# Developer depletion as a series resistance

A static puddle of base rests on a large, fully exposed novolac area. Dissolving the film consumes base, which must be replaced from the liquid above. We find the dissolution rate with a two-site model and then compare it with the general rate law. At each **Predict**, write down an answer before reading on.

## 1. Premises

- The area is uniform and laterally unbounded, so base moves along the height $z$. The film surface is treated as fixed at $z=0$, and the film does not clear during the times considered.
- The thickness removed per unit time is $R=kc_s$, where $c_s$ is the base concentration at the surface and $k$ is a constant.
- Dissolving a unit volume of film consumes an amount $c_a$ of base, so $c_a$ has the unit of a concentration.
- Dissolved polymer changes neither $k$ nor the transport of base.
- The puddle starts at a uniform concentration $c_b$ and is treated as infinitely deep.

> **Predict.** How much base does the surface consume per unit area and time?

A volume $R$ dissolves per unit area and time, so the consumed flux is

$$J=c_aR=\kappa c_s,\qquad \kappa\equiv kc_a .$$

The coefficient $\kappa$ is a flux divided by a concentration, which makes it a velocity.

## 2. Two sites

A single site held at $c_b$ gives the undepleted rate $R_0=kc_b$. To let the surface concentration differ from $c_b$, take two sites: a reservoir held at $c_b$, and a uniform cell of thickness $a$ and concentration $c_s$ touching the film. The reservoir supplies the flux $h(c_b-c_s)$, where the transfer coefficient $h$ is a constant velocity. The base balance of the cell is

$$a\frac{dc_s}{dt}=h(c_b-c_s)-\kappa c_s,\qquad c_s(0)=c_b. \tag{1}$$

> **Predict.** Does $c_s$ fall to zero? Does its final value depend on $a$?

As $c_s$ falls, supply grows and consumption shrinks. The right side of (1) equals $-(h+\kappa)(c_s-c_\infty)$ with $c_\infty=hc_b/(h+\kappa)$, so

$$c_s(t)=c_\infty+(c_b-c_\infty)\,e^{-t/\tau},\qquad \tau=\frac{a}{h+\kappa}. \tag{2}$$

The concentration settles at a nonzero value. The cell thickness sets the settling time and drops out of the final state. The rate starts at $R_0$ and tends to the steady value $kc_\infty$:

$$\boxed{R=\frac{kc_b}{1+kc_a/h}} \tag{3}$$

## 3. Two resistances

> **Predict.** In the steady state, which quantities add: the velocities $\kappa$ and $h$, or their reciprocals?

Define a resistance as a concentration drop divided by the flux it drives. The same flux $J$ passes through the liquid and into the reaction, so $c_b-c_s=J/h$ and $c_s=J/\kappa$. Adding these eliminates $c_s$:

$$\frac{c_b}{J}=\frac1\kappa+\frac1h .$$

The surface resistance $1/\kappa$ and the transport resistance $1/h$ are in series. Their ratio is the Damköhler number $\mathrm{Da}=\kappa/h$. With $J=c_aR$, the sum becomes

$$\frac1R=\frac1{R_0}+\frac1{R_T},\qquad R_T=\frac{hc_b}{c_a}. \tag{4}$$

> **Predict.** Can a large enough $k$ make the steady rate as high as you like?

It cannot, because (4) places $R$ below both $R_0$ and $R_T$. For $\mathrm{Da}\to0$, the surface concentration tends to $c_b$ and $R/R_0\to1$. For $k\to\infty$, the surface concentration tends to zero and $R$ tends to the **transport limit** $R_T$, which contains no $k$.

Logarithmic differentiation of (3) gives

$$\frac{\partial\ln R}{\partial\ln k}=\frac1{1+\mathrm{Da}},\qquad \frac{\partial\ln R}{\partial\ln h}=\frac{\mathrm{Da}}{1+\mathrm{Da}}. \tag{5}$$

Each sensitivity equals the share of that step in the total resistance.

## 4. Numbers

Let the link between the sites represent a layer of thickness $\delta$ in which base diffuses with a constant diffusivity $D$. Steady diffusion obeys $d^2c/dz^2=0$, so the profile is linear and $h=D/\delta$. This profile lacks an amount $(c_b-c_s)\delta/2$ of base per unit area. Choosing $a=\delta/2$ gives the cell the same deficit.

Take a developer with $c_b$ = 250 mol/m³. The assumed parameters of the model are $c_a$ = 10000 mol/m³, $D$ = 10⁻⁹ m²/s, $\delta$ = 250 µm and $R_0$ = 200 nm/s. All numerical results below belong to this model.

These values give $\kappa$ = 8 µm/s and $h$ = 4 µm/s, so $\mathrm{Da}$ = 2. The surface concentration settles at 83.3 mol/m³ with $\tau$ = 10.4 s. The steady rate is 66.7 nm/s, and the transport limit is 100 nm/s.

> **Predict.** Which raises the rate more, doubling $k$ or doubling $h$?

Here $\mathrm{Da}>1$, so transport holds the larger share of the resistance. Doubling $k$ gives 80 nm/s, while doubling $h$ gives the higher rate of 100 nm/s.

## 5. The general statement

Suppose the flux arriving at the surface is $J=h(c_b-c_s)$, and the surface consumes it as it arrives, $J=c_akc_s$. Equating the two gives $c_s=c_b/(1+kc_a/h)$ and hence (3), with no assumption about the number of sites.

> **Predict.** What changes if the single link becomes a chain of cells joined by coefficients $h_1,\dots,h_N$?

In the steady state each link carries the same $J$, and its concentration drop is $J/h_i$. The drops add up to $c_b-c_s$, so

$$\frac1h=\sum_{i=1}^N\frac1{h_i}.$$

Cutting the layer into $N$ equal slices gives $h_i=ND/\delta$ and therefore $h=D/\delta$ for every $N$. Two sites thus reproduce the steady rate of any such chain and of the continuous layer.

## 6. What the static puddle does to $h$

The layer model holds the concentration at $c_b$ at the fixed height $\delta$. Now remove that constraint and let base diffuse throughout the resting liquid:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad D\frac{\partial c}{\partial z}\bigg|_{z=0}=\kappa\,c(0,t),\qquad c(z,0)=c_b .$$

> **Predict.** Does the rate still settle at a nonzero value?

With $\eta=z/(2\sqrt{Dt})$ and $\beta=\kappa\sqrt{t/D}$, substitution confirms the solution

$$c=c_b\left[\operatorname{erf}\eta+e^{2\eta\beta+\beta^2}\operatorname{erfc}(\eta+\beta)\right].$$

At the surface this gives

$$R(t)=R_0f(\beta),\qquad f(\beta)=e^{\beta^2}\operatorname{erfc}\beta . \tag{6}$$

For large $\beta$, $f\sim1/(\sqrt\pi\,\beta)$, so $R\sim(c_b/c_a)\sqrt{D/(\pi t)}$. The rate keeps falling as the depleted region grows. Its late-time form is the transport limit with a layer thickness $\sqrt{\pi Dt}$.

Equation (3) still holds at each instant if $h$ is defined as $J/(c_b-c_s)$, which now gives

$$h(t)=\sqrt{\frac Dt}\;\frac{\beta f}{1-f}. \tag{7}$$

This coefficient depends on time and, through $\beta$, on $k$. Since $f\approx1-2\beta/\sqrt\pi$ for small $\beta$, the factor $\beta f/(1-f)$ tends to $\sqrt\pi/2$ as $\beta\to0$. It tends to $1/\sqrt\pi$ as $\beta\to\infty$.

Compare the steady two-site rate (3) with the puddle rate at the time $t_*=\delta^2/(\pi D)$ = 19.9 s, when $\sqrt{\pi Dt}$ equals the assumed $\delta$. Keeping $\mathrm{Da}=\kappa\delta/D$, we have $\beta=\mathrm{Da}/\sqrt\pi$ at that time. The ratio $h(t_*)/(D/\delta)$ then tends to $\pi/2$ for a slow surface and to 1 for a fast one. The table adds one lower and one higher assumed $R_0$.

> **Predict.** In which row will the two rates differ by the largest fraction?

| $R_0$ (nm/s) | $\mathrm{Da}$ | Steady two-site $R$ (nm/s) | Puddle $R(t_*)$ (nm/s) | $h(t_*)/(D/\delta)$ |
|---|---|---|---|---|
| 10 | 0.100 | 9.09 | 9.39 | 1.55 |
| 200 | 2 | 66.7 | 79.0 | 1.31 |
| 2000 | 20 | 95.2 | 99.6 | 1.05 |

The puddle rate at $t_*$ is higher than the steady two-site rate in all three rows because its instantaneous transfer coefficient exceeds $D/\delta$. In the first row the coefficients differ most, but by (5) the rate is insensitive to $h$, and the excess is 3.3%. In the last row transport controls the rate, but the coefficients nearly agree, and the excess is 4.6%. The excess is largest in the middle row, 18%, where the two resistances are comparable.

The undepleted rate $R_0$ is varied through $k$ in the figure, which shows the steady two-site rate and the puddle rate at $t_*$ = 19.9 s with $c_b$, $c_a$, $D$ and $\delta$ held at the values above. Both rates lie close to $R_0$ for a slow surface and level off toward the transport limit $R_T$ = 100 nm/s for a fast one. They separate most in the bend between these regimes, around the point where the two limiting lines cross at $\mathrm{Da}=1$.

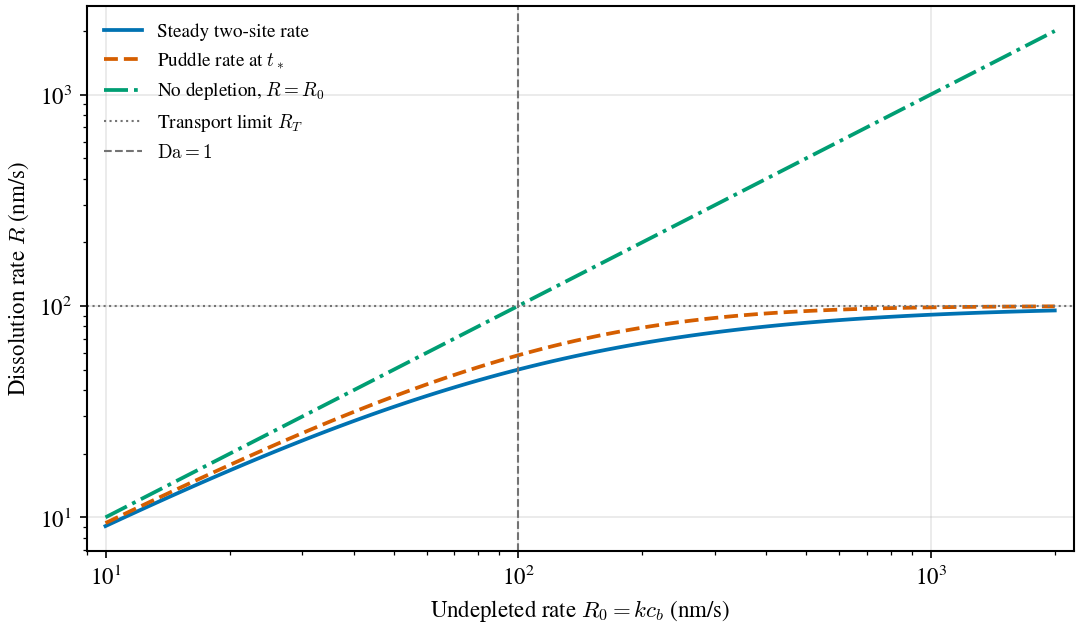

